A benchmark for a device-simulation code must reproduce the reflection amplitude $r$ of an electron at an abrupt junction to within $10^{-7}$. Choose the mesh spacing and the accuracy of the mass assigned to the link that crosses the junction. In this one-band model a 0.5 eV electron meets a 0.3 eV step, where its effective mass rises from 0.2 to 0.5 electron masses; the exact amplitude is $3/7$. The spacing is $h$ on the left and $h/2$ on the right, and the correct link mass is the average of the mass along the link.

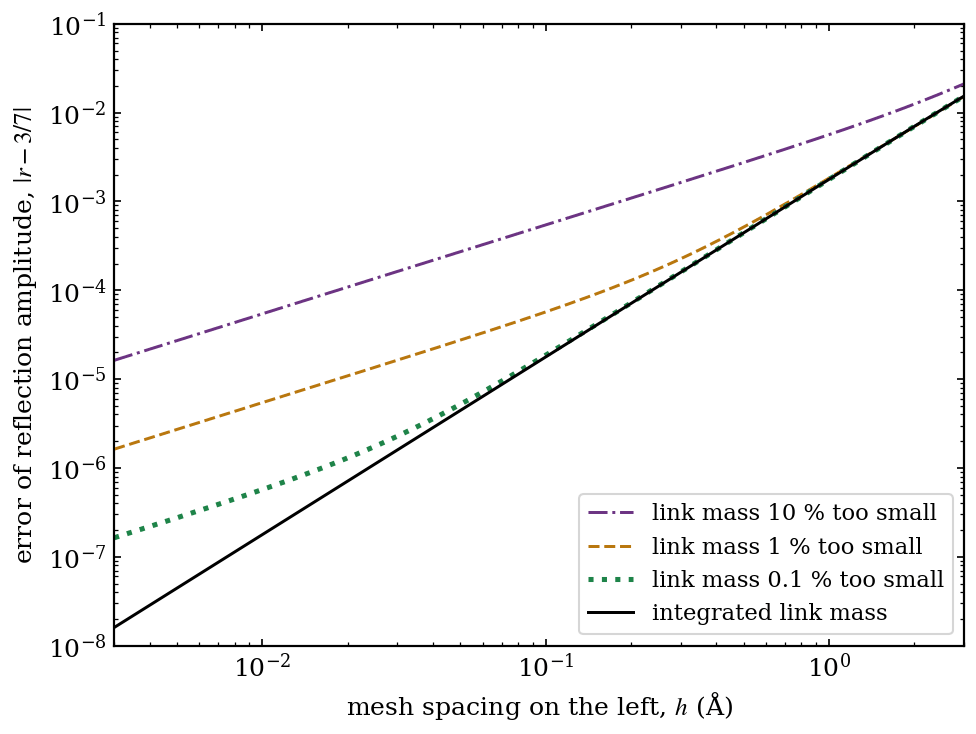

**Spacing.** The black line shows the mesh error alone. It falls two decades per decade of $h$, so it scales as $h^2$. Choose $h=0.005$ Å: the line stands near $4\times10^{-8}$, which leaves $6\times10^{-8}$ for a faulty link mass.

**Link mass.** At the left edge the three coloured curves run parallel, one decade apart, and fall only one decade per decade of $h$. There the error scales as $ph$, where $p$ is the fractional error of the link mass. The reason is that a wrong link mass acts as a small false jump in the wave function, proportional to the mass error times the link length.

Read the green dotted curve at the chosen spacing. It misses the specification, but a tenth of its height fits into the remaining allowance about twice over. So choose $p=0.01\,\%$, a case not drawn.

**Choice:** $h=0.005$ Å with the link mass good to 0.01 %. Even if the two errors add fully, the total stays roughly 30 % below the limit.

**Another specification.** Scaling $h$ and $p$ by the same factor $s$ multiplies both errors by $s^2$. For a limit of $10^{-5}$, a hundred times looser, take $s=10$: $h=0.05$ Å and $p=0.1\,\%$. This case is drawn, so the green curve can check the rule: how far below $10^{-5}$ does it pass?